\section*{Limits and scaling of the average glass transition in a thin resist film}

\textbf{Student.} My film has a free surface that lowers the glass transition and an oxide that raises it. Why don't the two effects just cancel?

\textbf{Lecturer.} Let's find the condition for that. Put $z=0$ at the free surface and $z=h$ at the oxide. Take as premises that both effects decay exponentially with the same length $\xi>0$, that they add, and that their amplitudes $A,B\ge 0$ and $\xi$ don't depend on $h$. With $T_b$ the bulk value, the local glass transition temperature is
\begin{equation}
T_g(z)=T_b-A\,e^{-z/\xi}+B\,e^{-(h-z)/\xi}.
\label{profile}
\end{equation}
The average is defined with equal weight for every depth, $\langle T_g\rangle=h^{-1}\int_0^h T_g(z)\,dz$. I'll call its shift $\Delta=\langle T_g\rangle-T_b$, so a positive $\Delta$ means a raised average.

\subsection*{What dimensions and symmetry fix}

\textbf{Student.} Before you integrate: five quantities, $\Delta,A,B,\xi,h$. How far does dimensional analysis get us?

\textbf{Lecturer.} They carry two independent dimensions, temperature and length, so three dimensionless groups remain:
\begin{equation}
\frac{\Delta}{A}=\Phi\!\left(\frac{B}{A},\,x\right),\qquad x=\frac{h}{\xi}.
\end{equation}
The bulk value has dropped out because adding a constant to $T_b$ adds the same constant to $\langle T_g\rangle$.

\textbf{Student.} That still leaves an unknown function of two variables.

\textbf{Lecturer.} Two more properties reduce it. The profile is linear in $A$ and $B$, so $\Delta$ is a sum of one term in each. The reflection $z\to h-z$ turns one exponential into the other, so both terms contain the same function of $x$. Substituting $z=hs$ gives
\begin{equation}
f(x)=\int_0^1 e^{-xs}\,ds=\frac{1-e^{-x}}{x},\qquad \Delta=(B-A)\,f(x),
\label{shift}
\end{equation}
or, written out,
\begin{equation}
\langle T_g\rangle=T_b-(A-B)\,\frac{\xi}{h}\left(1-e^{-h/\xi}\right).
\end{equation}
Since $f>0$, the shift vanishes if and only if $A=B$. That's your cancellation condition.

\subsection*{The amplitudes}

\textbf{Student.} So at $A=B$ the film behaves like bulk?

\textbf{Lecturer.} Its average equals the bulk value, but its profile isn't flat. From \eqref{profile}, the difference between the two faces is
\begin{equation}
T_g(h)-T_g(0)=(A+B)\left(1-e^{-x}\right).
\end{equation}
The average contains the difference of the amplitudes and the contrast contains their sum. For $x\ll1$ the contrast tends to $(A+B)x$, and for $x\gg1$ to $A+B$.

\textbf{Student.} And when one interface dominates?

\textbf{Lecturer.} Factor out the larger amplitude:
\begin{equation}
\Delta=-A f(x)\left(1-\frac{B}{A}\right)\ (B\ll A),\qquad
\Delta=B f(x)\left(1-\frac{A}{B}\right)\ (A\ll B).
\end{equation}
The leading correction is the ratio of the amplitudes, and the series stops there because $\Delta$ is linear in both. The magnitudes of the two leading terms, $Af$ and $Bf$, meet at $A=B$, which is also where $\Delta$ changes sign.

\textbf{Student.} Then near the crossover a small error in $B$ matters a lot.

\textbf{Lecturer.} Yes, and we can say how much:
\begin{equation}
\frac{B}{\Delta}\frac{\partial\Delta}{\partial B}=\frac{B}{B-A}.
\label{sens}
\end{equation}
This relative sensitivity diverges at $A=B$ and is independent of thickness.

\subsection*{Thin and thick films}

\textbf{Student.} Now the thickness. I'd expect the shift to grow as $1/h$ without limit when the film gets thinner.

\textbf{Lecturer.} Expand the exponential in \eqref{shift} for small $x$:
\begin{equation}
\Delta=(B-A)\left(1-\frac{h}{2\xi}+\frac{h^2}{6\xi^2}-\cdots\right),\qquad h\ll\xi.
\label{thin}
\end{equation}
The growth stops at $B-A$, because in this limit every depth feels both interfaces at full strength. For a thick film,
\begin{equation}
\Delta=(B-A)\frac{\xi}{h}\left(1-e^{-h/\xi}\right)\longrightarrow(B-A)\frac{\xi}{h},\qquad h\gg\xi.
\label{thick}
\end{equation}
Here your $1/h$ appears: each interface affects a layer of integrated strength $A\xi$ or $B\xi$, diluted over the thickness $h$. The correction is exponentially small because it comes from the tail that the opposite face cuts off.

\textbf{Student.} What if I hold $h$ fixed and vary $\xi$?

\textbf{Lecturer.} The same two formulas apply, read the other way. For $\xi\ll h$ the shift is linear in $\xi$, with relative correction $-e^{-h/\xi}$. For $\xi\gg h$ it saturates at $B-A$, with relative correction $-h/(2\xi)$.

\subsection*{Where the crossover lies}

\textbf{Student.} You say ``small'' and ``large''. Where is the border?

\textbf{Lecturer.} That depends on the criterion, so let's compare three. The leading forms $1$ and $1/x$ meet at $x=1$, where $f=0.632$. The shift has half its thin-film limit when $1-e^{-x}=x/2$, whose nonzero root is $x_{1/2}=1.59$. The third criterion uses the local exponent for $A\ne B$,
\begin{equation}
n(x)=-\frac{d\ln|\Delta|}{d\ln h}=1-\frac{x}{e^x-1},
\end{equation}
which rises from $0$ to $1$ and begins as $x/2$. It equals $1/2$ when $e^x-1=2x$, at $x=1.26$.

\textbf{Student.} None of those tells me when I may use a limiting form.

\textbf{Lecturer.} Then set a tolerance $\varepsilon$ for the error relative to the full $\Delta$. The thick form $1/x$ exceeds $f$ by the fraction $1/(e^x-1)$, and the thin limit $1$ exceeds it by $1/f-1=x/2+O(x^2)$. Therefore
\begin{equation}
x\ge x_+=\ln\!\left(1+\frac1\varepsilon\right)\ \text{(thick)},\qquad
x\le x_-=2\varepsilon+O(\varepsilon^2)\ \text{(thin)}.
\end{equation}
For $\varepsilon=0.1$, the thick bound is $x_+=2.40$, and solving $1/f-1=\varepsilon$ numerically gives $x_-=0.194$. As $\varepsilon$ decreases, $x_+$ grows logarithmically while $x_-$ shrinks linearly.

\subsection*{Numbers for the resist film}

\textbf{Student.} My film is poly(hydroxystyrene), 30 nm thick, hydrogen-bonded to oxide. Which regime is that?

\textbf{Lecturer.} We have no measured parameters, so I'll use a model film with that geometry and represent the hydrogen bonding by $B>A$. I assume $T_b=450$ K, $A=25$ K, $B=40$ K and $\xi=5$ nm. Then $x=6$, and
\begin{equation}
\Delta=2.49\ \mathrm{K},\qquad \langle T_g\rangle=452.5\ \mathrm{K}.
\end{equation}
The local value runs from 425.1 K at the free surface to 489.9 K at the oxide. The contrast of 64.8 K is $x(A+B)/(B-A)=26$ times the average shift. The factor $(A+B)/(B-A)$ arises because the amplitudes add in the contrast and subtract in the shift, and the factor $x=h/\xi$ because the shift is averaged over the thickness.

\textbf{Student.} Let me see the limiting forms beside the full result.

\textbf{Lecturer.} Here they are, with the thin form taken through its linear correction.

\begin{center}
\begin{tabular}{rrrrr}
$h$ (nm) & $h/\xi$ & $\Delta$ (K) & thin form (K) & thick form (K)\\
\hline
1 & 0.200 & $13.6$ & $13.5$ & $75$\\
5 & 1 & $9.48$ & $7.50$ & $15$\\
15 & 3 & $4.75$ & $-7.50$ & $5$\\
30 & 6 & $2.49$ & $-30$ & $2.50$
\end{tabular}
\end{center}

\textbf{Student.} The thin form even gets the sign wrong in the last two rows.

\textbf{Lecturer.} The factor $1-h/(2\xi)$ is negative for $h>2\xi$, while $f$ stays positive. With the tolerance above, the thin limit $B-A$ holds up to 0.969 nm and the thick form from 12.0 nm upward. Your film is in the thick regime, where the $1/h$ form errs by 0.248\%. At your fixed thickness, the thick form would stay within tolerance for decay lengths up to 12.5 nm. The sensitivity \eqref{sens} is 2.67, so a small relative change in $B$ is multiplied by that factor in $\Delta$.

The full shift $\Delta$ is compared here with its thin limit $B-A$ and its thick form $(B-A)\xi/h$ as the thickness varies, with $A=25$ K, $B=40$ K and $\xi=5$ nm held fixed. On the logarithmic axes the two limiting forms cross at $h=\xi$, and the full curve passes below the crossing as it bends gradually from one to the other.

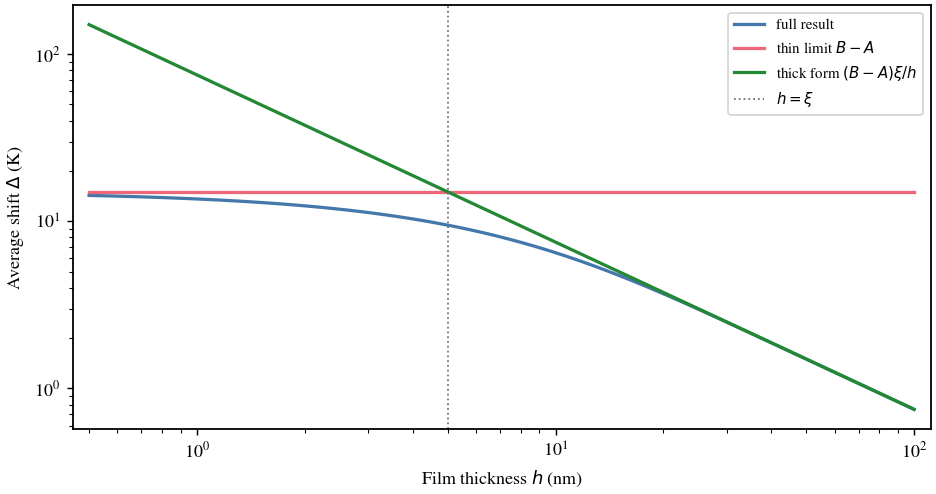

\textbf{Student.} Could I fit $\xi$ from the average shift of this one film?

\textbf{Lecturer.} Not without knowing $B-A$. In the thick limit, \eqref{thick} contains just the product $(B-A)\xi$. Suppose you double $\xi$ and halve both amplitudes. The ratio of the new shift to the old one is
\begin{equation}
\frac{\Delta'}{\Delta}=\frac{1-e^{-x/2}}{1-e^{-x}}=\frac{1}{1+e^{-x/2}}.
\end{equation}
For your film it is 0.953. For $h\to0$ it tends to $1/2$. The thinner film separates the two parameter sets better.

\subsection*{Dropping the common decay length}

\textbf{Student.} I still don't believe that the oxide and the free surface share one $\xi$.

\textbf{Lecturer.} Then give them separate lengths, $\xi_A$ for the free surface and $\xi_B$ for the oxide. The terms still add:
\begin{equation}
\Delta=B f(h/\xi_B)-A f(h/\xi_A).
\end{equation}
The two limits, with the leading correction for the thin one, are
\begin{equation}
\Delta\simeq B-A-\frac h2\left(\frac{B}{\xi_B}-\frac{A}{\xi_A}\right)\ (h\to0),\qquad
\Delta\simeq\frac{B\xi_B-A\xi_A}{h}\ (h\to\infty).
\end{equation}
For $h\gg\xi_A,\xi_B$, the corrections to the bracket $B\xi_B-A\xi_A$ are $-B\xi_Be^{-h/\xi_B}$ and $+A\xi_Ae^{-h/\xi_A}$. A thin film compares amplitudes, and a thick one compares amplitude times length.

\textbf{Student.} So the sign can depend on thickness?

\textbf{Lecturer.} It can. Take $\xi_B=\xi$ and assume that $\xi_A$ is twice as long. With $y=e^{-h/(2\xi)}$,
\begin{equation}
\Delta=\frac{2\xi}{h}(1-y)\left[\frac{B}{2}(1+y)-A\right].
\end{equation}
The factor in front is positive, so for $B/2<A<B$ the sign changes at
\begin{equation}
h^*=2\xi\ln\frac{B/2}{A-B/2}.
\end{equation}
Thinner films have a raised average, and thicker ones a lowered average. With the assumed amplitudes, $h^*=13.9$ nm.

\textbf{Student.} And my film is thicker than that.

\textbf{Lecturer.} Yes, so its shift becomes $-1.27$ K instead of $2.49$ K. In this model, doubling the reach of the free surface reverses the sign of the average shift, although the oxide has the larger amplitude.